In photoreflectance, a transition appears as a resonance whose shape depends on an optical phase, so the extremum of the raw signal need not lie at the transition energy. A Hilbert transform supplies the missing imaginary part, and the modulus of the complete signal then peaks at the transition energy for every phase. This holds exactly only if the transform covers all energies. A real spectrum ends at a distance $L$ on each side, and the lost tails push the peak slightly away. How wide must the window be?

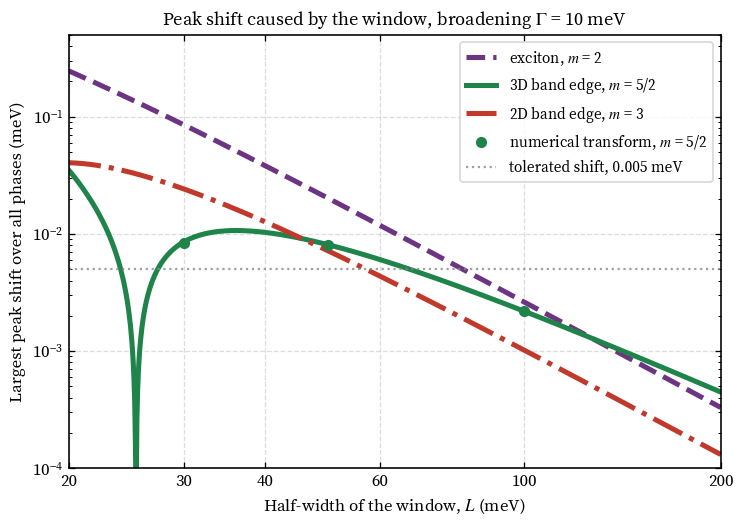

The curves are calculated for a model: one isolated resonance of broadening $\Gamma = 10$ meV, centred in the window, with no baseline error. The exponent $m$ sets how fast the tails fall, as $1/(\text{distance})^m$.

Suppose you may tolerate a shift of 0.005 meV, the dotted line. Follow the green curve from the left: it meets that line three times. The first two meetings flank a narrow dip, where the shift passes through zero as it changes sign. The dip sits at a fixed ratio, $L/\Gamma \approx 2.5$, so using it would require knowing $\Gamma$ well before the analysis. The third meeting is the one to design for, because every wider window drawn also meets the tolerance.

If you don't know which type of transition you have, find the last of the three curves to drop below the dotted line. Its crossing is your half-width.

Now take a warmer sample with $\Gamma = 20$ meV. Since $\text{shift}/\Gamma$ depends only on $L/\Gamma$ and $m$, the same figure serves. A shift of 0.005 meV now corresponds to 0.0025 meV on the drawn axis. The curve that set your first choice reaches this level near $L = 100$ meV, which scales back to

$$L \approx 2 \times 100\ \text{meV} = 200\ \text{meV}.$$

Compare this with your first half-width: doubling the broadening has multiplied the required window by about two and a half. Choose the scan range for the broadest line you expect to measure.